Maximum yield of the dialkyl intermediate in consecutive homolysis

1. Reaction scheme and premises

A metal trialkyl MR₃, where M is a group III atom and R an alkyl group, is taken to lose its ligands one at a time by homolysis, that is, by rupture of a metal–carbon bond in which each fragment keeps one of the two bonding electrons:

MR₃ → MR₂ + R, with rate constant k₁,   (1)

MR₂ → MR + R, with rate constant k₂.   (2)

For trimethylgallium, M is Ga and R is CH₃; the intermediate MR₂ is then dimethylgallium and the product MR is monomethylgallium. The dialkyl is formed by the first step and consumed by the second. The time at which its amount is greatest, and the size of that amount, will be derived from five premises.

(P1) The reactions take place in a closed parcel of gas of uniform composition. The parcel exchanges no metal-containing molecules with the surrounding gas or with a surface, and it holds enough molecules for their numbers to be treated as continuous variables.

(P2) Each step is of first order in the molecule that dissociates. The number of events per unit volume and time is the rate constant multiplied by the number density of that molecule.

(P3) The alkyl is dilute in a carrier gas whose temperature and pressure are held constant. The rate constants k₁ and k₂ are the values that belong to this temperature, pressure and carrier, and they are positive and independent of time.

(P4) Both steps are irreversible, and no other reaction forms or consumes a metal-containing species. The scheme thus excludes recombination of R with a fragment, attack of radicals on the alkyls, adduct formation with a group V hydride and further decomposition of MR.

(P5) At time t = 0 the parcel contains N₀ molecules of MR₃ and none of MR₂ or MR.

Let a(t), b(t) and c(t) be the numbers of MR₃, MR₂ and MR molecules in the parcel, each divided by N₀. The yield of the dialkyl is defined as b. It is therefore referred to the trialkyl initially present, and not to the trialkyl that has reacted. The time of the greatest yield is written tₘ, and the greatest yield itself Y = b(tₘ). The symbol ln denotes the natural logarithm and e its base.

2. The rate equations and their solution

If the parcel has volume V and contains N molecules of a species with rate constant k, premise P2 gives kN/V dissociations per unit volume and time. The whole parcel then has kN dissociations per unit time. The volume has cancelled, so an expansion of the parcel caused by the released radicals does not enter the balance of molecule numbers. Each event (1) removes one MR₃ and creates one MR₂, and each event (2) removes one MR₂ and creates one MR. By P1 and P4 there are no other gains or losses. After division by N₀ the balances are

da/dt = −k₁a,   (3)

db/dt = k₁a − k₂b,   (4)

dc/dt = k₂b,   (5)

with a(0) = 1 and b(0) = c(0) = 0 from P5. The three right-hand sides add to zero, so the sum of the fractions keeps its initial value:

a + b + c = 1.   (6)

This expresses the conservation of metal atoms.

Equation (3) does not contain b or c and can be solved first. Since k₁ is constant by P3, it states that the derivative of a exp(k₁t) vanishes. That product equals 1 at t = 0, and hence

a(t) = exp(−k₁t).   (7)

Insert this in (4), move the term k₂b to the left and multiply by the integrating factor exp(k₂t). The left side becomes the derivative of a product:

d[b exp(k₂t)]/dt = k₁ exp[(k₂ − k₁)t].

Integrate from 0 to t, use b(0) = 0 and multiply by exp(−k₂t). With s as the variable of integration,

b(t) = k₁ ∫₀ᵗ exp(−k₁s) exp[−k₂(t − s)] ds.   (8)

In this integral k₁ exp(−k₁s) ds is the fraction of the initial molecules converted to MR₂ between the times s and s + ds, and exp[−k₂(t − s)] is the part of that fraction which survives until t. The integrand is positive, so b is positive at every t > 0, whichever rate constant is the larger.

For k₁ ≠ k₂, take exp(−k₂t) outside the integral. What remains is the integral of exp[(k₂ − k₁)s], which equals {exp[(k₂ − k₁)t] − 1}/(k₂ − k₁). Therefore

b(t) = [k₁/(k₂ − k₁)] [exp(−k₁t) − exp(−k₂t)].   (9)

The monoalkyl fraction follows from (6), (7) and (9):

c(t) = 1 − [k₂ exp(−k₁t) − k₁ exp(−k₂t)]/(k₂ − k₁).   (10)

For k₁ = k₂ = k, the integrand of (8) is exp(−kt), independent of s, and the integral gives

b(t) = kt exp(−kt).   (11)

In both cases b starts from zero, is positive afterwards and tends to zero as t → ∞. Being continuous, it attains a greatest value at some finite positive time.

3. The time of the maximum

Take k₁ ≠ k₂ in this section and the next. Differentiation of (9) gives

db/dt = [k₁/(k₂ − k₁)] [k₂ exp(−k₂t) − k₁ exp(−k₁t)].   (12)

At the maximum this derivative vanishes. The factor in front is not zero, so the condition is

k₂ exp(−k₂tₘ) = k₁ exp(−k₁tₘ).

Multiplying by exp(k₂tₘ)/k₁ turns it into exp[(k₂ − k₁)tₘ] = k₂/k₁. The exponential on the left is a strictly monotonic function of tₘ, so there is a single solution. Taking logarithms,

tₘ = ln(k₂/k₁)/(k₂ − k₁).   (13)

Numerator and denominator are both positive when k₂ > k₁ and both negative when k₂ < k₁. The time tₘ is thus positive in either case.

To establish the nature of this stationary point, differentiate (4) and use (3):

d²b/dt² = −k₁²a − k₂ db/dt.

At tₘ the last term vanishes, which leaves

d²b/dt² = −k₁²a(tₘ) < 0 at t = tₘ.   (14)

The stationary point is a maximum. Moreover, db/dt is continuous, equals k₁ at t = 0 and has no other zero, so b rises strictly before tₘ and falls strictly after it. Every yield between 0 and Y is therefore passed twice, once on each side of the maximum. By (5), the rate of formation of MR is proportional to b and has its greatest value at the same time tₘ.

Equation (13) can also be written as an integral over a dimensionless variable ξ:

tₘ = ∫₀¹ dξ/[k₁ + (k₂ − k₁)ξ].   (15)

Indeed, the integrand has the antiderivative ln[k₁ + (k₂ − k₁)ξ]/(k₂ − k₁), whose values at the two limits differ by the right side of (13). For 0 < ξ < 1 the denominator in (15) lies strictly between k₁ and k₂. It follows that

1/max(k₁, k₂) < tₘ < 1/min(k₁, k₂).   (16)

The peak occurs after the shorter of the two time constants 1/k₁ and 1/k₂ and before the longer.

4. The height of the maximum

At tₘ the left side of (4) is zero, so the dialkyl is formed and consumed at the same rate:

k₁a(tₘ) = k₂Y.   (17)

The peak yield can thus be obtained from the trialkyl that remains. Substituting (13) in (7), and using exp(−p ln x) = (1/x)^p with x = k₂/k₁ and p = k₁/(k₂ − k₁), gives

a(tₘ) = (k₁/k₂)^[k₁/(k₂ − k₁)].   (18)

By (17), Y is this quantity multiplied by k₁/k₂. The multiplication raises the exponent by one, and

1 + k₁/(k₂ − k₁) = k₂/(k₂ − k₁).

The greatest fraction of the initial trialkyl that is present as dialkyl is therefore

Y = (k₁/k₂)^[k₂/(k₂ − k₁)].   (19)

Equations (13) and (19) are the required time and height of the maximum. They hold under P1–P5 for any two unequal positive rate constants. Neither contains N₀, so within these premises a change in the supply of trialkyl changes the amount of dialkyl in proportion and leaves the peak time and peak yield as they were.

Introduce the ratio r = k₂/k₁. Dividing the numerator and denominator of each exponent by k₁ brings (13), (18) and (19) to the forms

k₁tₘ = ln r/(r − 1),   a(tₘ) = r^[−1/(r − 1)],   Y = r^[−r/(r − 1)].   (20)

The peak yield is a function of r alone. If both rate constants are multiplied by the same factor, tₘ is divided by that factor and the composition at the peak is unchanged. Taking the logarithm of the last expression in (20) and comparing it with the first gives

ln Y = −r ln r/(r − 1) = −k₂tₘ,   (21)

so that the peak yield can be written as Y = exp(−k₂tₘ).

5. Equal rate constants

When k₁ = k₂ = k, expression (13) takes the indeterminate form 0/0 and the exponent in (19) is undefined. The maximum is then found from (11), whose derivative is

db/dt = k(1 − kt) exp(−kt).

This is positive for kt < 1 and negative for kt > 1. Hence

tₘ = 1/k,   Y = 1/e ≈ 0.368.   (22)

At that time (7) gives a = 1/e as well, and (6) gives c = 1 − 2/e.

To show that the general formulas pass continuously into (22), put r = 1 + ε with |ε| < 1. The series ln(1 + ε) = ε − ε²/2 + ε³/3 − … inserted in the first expression of (20) gives

k₁tₘ = 1 − ε/2 + ε²/3 + O(ε³),   (23)

where O(ε³) stands for terms of third and higher order. Multiplication by r = 1 + ε gives

k₂tₘ = 1 + ε/2 − ε²/6 + O(ε³).

By (21), Y is then the product of 1/e and exp[−ε/2 + ε²/6 + O(ε³)]. In the expansion of this exponential the coefficient of ε² is 1/6 from the linear term plus 1/8 from the quadratic term, or 7/24 in all:

Y = (1/e) [1 − ε/2 + 7ε²/24 + O(ε³)].   (24)

As ε → 0, equations (23) and (24) tend to tₘ = 1/k and Y = 1/e, in agreement with (22). The singularities of (13) and (19) at k₁ = k₂ are therefore removable. With the values (22) supplied there, tₘ and Y are smooth functions of the two rate constants.

6. Dependence on the ratio of the rate constants

The signs needed below follow from one inequality. For x > 0, the function x − 1 − ln x has the derivative 1 − 1/x, which is negative below x = 1 and positive above it. The function vanishes at x = 1, so ln x < x − 1 for every other positive x. Apply this first with x = r, and then with x = 1/r followed by multiplication by r. For r ≠ 1 the two results are

g₁ = r − 1 − ln r > 0,   g₂ = r ln r − r + 1 > 0.   (25)

Direct addition shows that g₁ + g₂ = (r − 1) ln r and that rg₁ + g₂ = (r − 1)².

Now differentiate (21) by the quotient rule:

d(ln Y)/dr = −[(ln r + 1)(r − 1) − r ln r]/(r − 1)² = −g₁/(r − 1)².

Define the sensitivity S as the fractional decrease of Y per fractional increase of r. Then

S = −d(ln Y)/d(ln r) = r(r − 1 − ln r)/(r − 1)² = rg₁/(rg₁ + g₂).   (26)

Because g₁ and g₂ are positive, 0 < S < 1. At r = 1 the expansion (24) gives S = 1/2. The peak yield thus decreases strictly with r over the whole positive axis. It exceeds 1/e when the second step has the smaller rate constant, and it lies below 1/e when the second step has the larger one.

The two ends of the range follow from (20) and (21). As r → 0, the product r ln r tends to zero, so Y → 1: in this limit the whole of the trialkyl is present as dialkyl at the peak. As r → ∞, the quantity k₁tₘ = ln r/(r − 1) tends to zero, so a(tₘ) → 1. Since rY = a(tₘ) by (17), the peak yield then approaches zero as 1/r.

The distance from this last limit can be bounded. The inequality ln x < x − 1 with x = exp(−k₁tₘ) gives 1 − k₁tₘ < a(tₘ), and a(tₘ) < 1 because tₘ is positive. Dividing by r,

(1/r) [1 − ln r/(r − 1)] < Y < 1/r.   (27)

The ratio k₁/k₂ is thus an upper bound on the peak yield, and Y falls short of it by a fraction smaller than ln r/(r − 1).

A bend near r = 1 separates the plateau Y ≈ 1 from the decline Y ≈ 1/r when the peak yield (20) is plotted against r on logarithmic axes. The curve stays below both limiting lines and is farthest from the lower of them where they meet, at r = 1 and Y = 1/e. The vertical line marks the model of Section 9, for which r = 16.7 and Y = 0.0500, already near the bound 1/r = 0.0598.

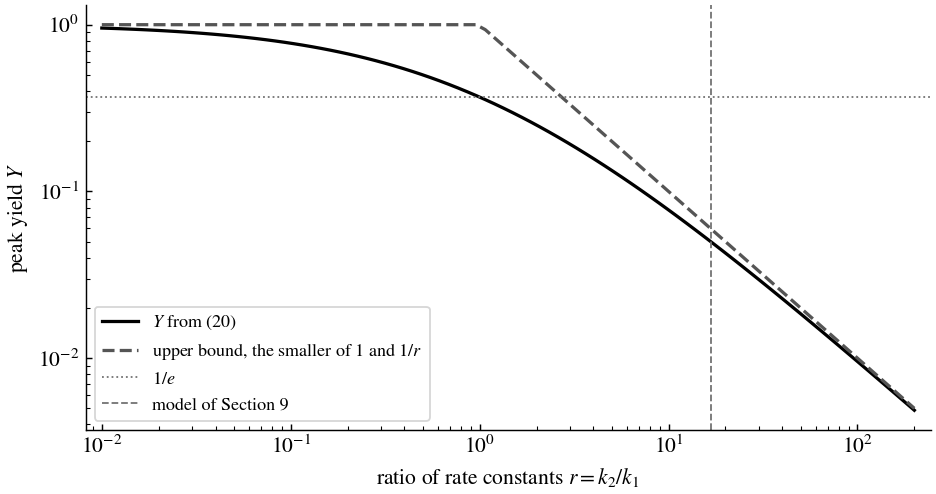

Interchanging k₁ and k₂ changes the sign of both the numerator and the denominator of (13). The peak time is unaffected, so it cannot by itself show which step is the faster. The peak time and the peak yield together do determine both constants. Equation (21) gives k₂ = −(ln Y)/tₘ. Since Y falls strictly from 1 to 0 as r increases, each value of Y in that interval belongs to a single r, and then k₁ = k₂/r.

7. Dependence on temperature

Consider first how the peak time responds to each rate constant. From (13), ln tₘ = ln|ln k₂ − ln k₁| − ln|k₂ − k₁|. Differentiating with respect to ln k₂ at fixed k₁ gives 1/ln r − r/(r − 1). Differentiating with respect to ln k₁ at fixed k₂ gives 1/(r − 1) − 1/ln r. These two derivatives add to −1, so they can be written with a single weight w:

d(ln tₘ) = −(1 − w) d(ln k₁) − w d(ln k₂),

w = r/(r − 1) − 1/ln r = g₂/(g₁ + g₂).   (28)

By (25), 0 < w < 1, and at r = 1 equation (23) gives w = 1/2. An increase of either rate constant therefore brings the peak forward.

Now compare parcels that are each held at a constant temperature T, the pressure and the carrier gas being the same for all. As an additional premise, let both rate constants have the Arrhenius form

k₁ = A₁ exp[−E₁/(R₀T)],   k₂ = A₂ exp[−E₂/(R₀T)].   (29)

Here R₀ is the molar gas constant, and the prefactors A₁, A₂ and the molar activation energies E₁, E₂ are positive and independent of T. It follows that d(ln k₁)/dT = E₁/(R₀T²) and d(ln k₂)/dT = E₂/(R₀T²). Their difference is d(ln r)/dT = (E₂ − E₁)/(R₀T²). The chain rule applied to (26) and (28) then gives

d(ln Y)/dT = S(E₁ − E₂)/(R₀T²),   (30)

d(ln tₘ)/dT = −[(1 − w)E₁ + wE₂]/(R₀T²).   (31)

The right side of (31) is negative, so the peak comes earlier at a higher temperature, and the reciprocal peak time has an apparent activation energy that is a weighted mean of E₁ and E₂. Since S is positive, the sign of (30) is that of E₁ − E₂. Heating raises the peak yield if the first step has the higher activation energy, lowers it if the second step has, and leaves it unchanged if the two are equal.

8. The maximum in a gas stream

Let the gas move in plug flow, meaning that every parcel travels along the z axis at the same constant speed v and does not mix with its neighbours. Let the reactions begin at z = 0, where the gas enters a zone that satisfies P3. A parcel at z has then reacted for a time z/v, and the steady profile of the yield along the zone is b(z/v). Provided the zone is long enough to contain it, the maximum lies at

zₘ = vtₘ = v ln(k₂/k₁)/(k₂ − k₁),   (32)

and its height is Y, independent of the flow speed.

Suppose instead that separate parcels, each obeying P1–P5 with the same rate constants, spend different times tⱼ in the zone and are combined after the reactions have stopped. Let fⱼ be the fraction of the metal carried by parcel j, with fⱼ > 0 and Σfⱼ = 1. The yield of the combined gas is the weighted mean of the separate yields. Since no b(tⱼ) exceeds Y,

Σ fⱼ b(tⱼ) ≤ Y.   (33)

The maximum of b is attained at a single time, so equality requires tⱼ = tₘ for every parcel. Any spread of residence times among such parcels gives a yield below (19).

9. Numerical illustration: dimethylgallium from trimethylgallium

Take a model of the sequence Ga(CH₃)₃ → Ga(CH₃)₂ → GaCH₃ that obeys P1–P5 and (29). For the first step assume A₁ = 10¹⁶ s⁻¹ and E₁ = 260 kJ/mol. For the second assume A₂ = 10¹² s⁻¹ and E₂ = 170 kJ/mol. Assume also plug flow at v = 1 m/s. These are round model parameters, and all the results below are properties of the model, not measured properties of the gallium alkyls.

At T = 900 K, equation (29) gives k₁ = 8.13 s⁻¹ and k₂ = 136 s⁻¹, so that r = 16.7. From (13), the dimethylgallium yield peaks at

tₘ = 22.0 ms.

This lies between 1/k₂ = 7.35 ms and 1/k₁ = 123 ms, as (16) requires. By (32), the peak is at zₘ = 2.20 cm from the entrance of the zone. From (19), its height is

Y = 0.0500.

The yield is below 1/e because r > 1, and it lies between the bounds 0.0491 and 0.0598 given by (27). Equations (7), (9) and (10) give the following distribution of the gallium before, at and after the peak.

t/tₘ | t in ms | Ga(CH₃)₃, a | Ga(CH₃)₂, b | GaCH₃, c
1/4 | 5.51 | 0.9562 | 0.0307 | 0.0131
1/2 | 11.0 | 0.9143 | 0.0439 | 0.0417
1 | 22.0 | 0.8360 | 0.0500 | 0.1140
2 | 44.0 | 0.6989 | 0.0443 | 0.2568
4 | 88.1 | 0.4884 | 0.0311 | 0.4805
8 | 176 | 0.2386 | 0.0152 | 0.7463

Solving (9) numerically for b = Y/2 gives the two times 4.08 ms and 115 ms. The fall from the peak to half its height thus takes longer than the rise from half height to the peak.

At this ratio of rate constants, (26) and (28) give S = 0.873 and w = 0.709. Equations (30) and (31) then give d(ln Y)/dT = 0.0117 K⁻¹ and d(ln tₘ)/dT = −0.0291 K⁻¹. Because the model has E₁ > E₂, heating makes the peak both higher and earlier.

At 900 K, then, at most 5.00 % of the gallium in the model is present as dimethylgallium at any one time. This maximum is reached after 22.0 ms, when 83.6 % of the gallium is still trimethylgallium and 11.4 % has already become monomethylgallium.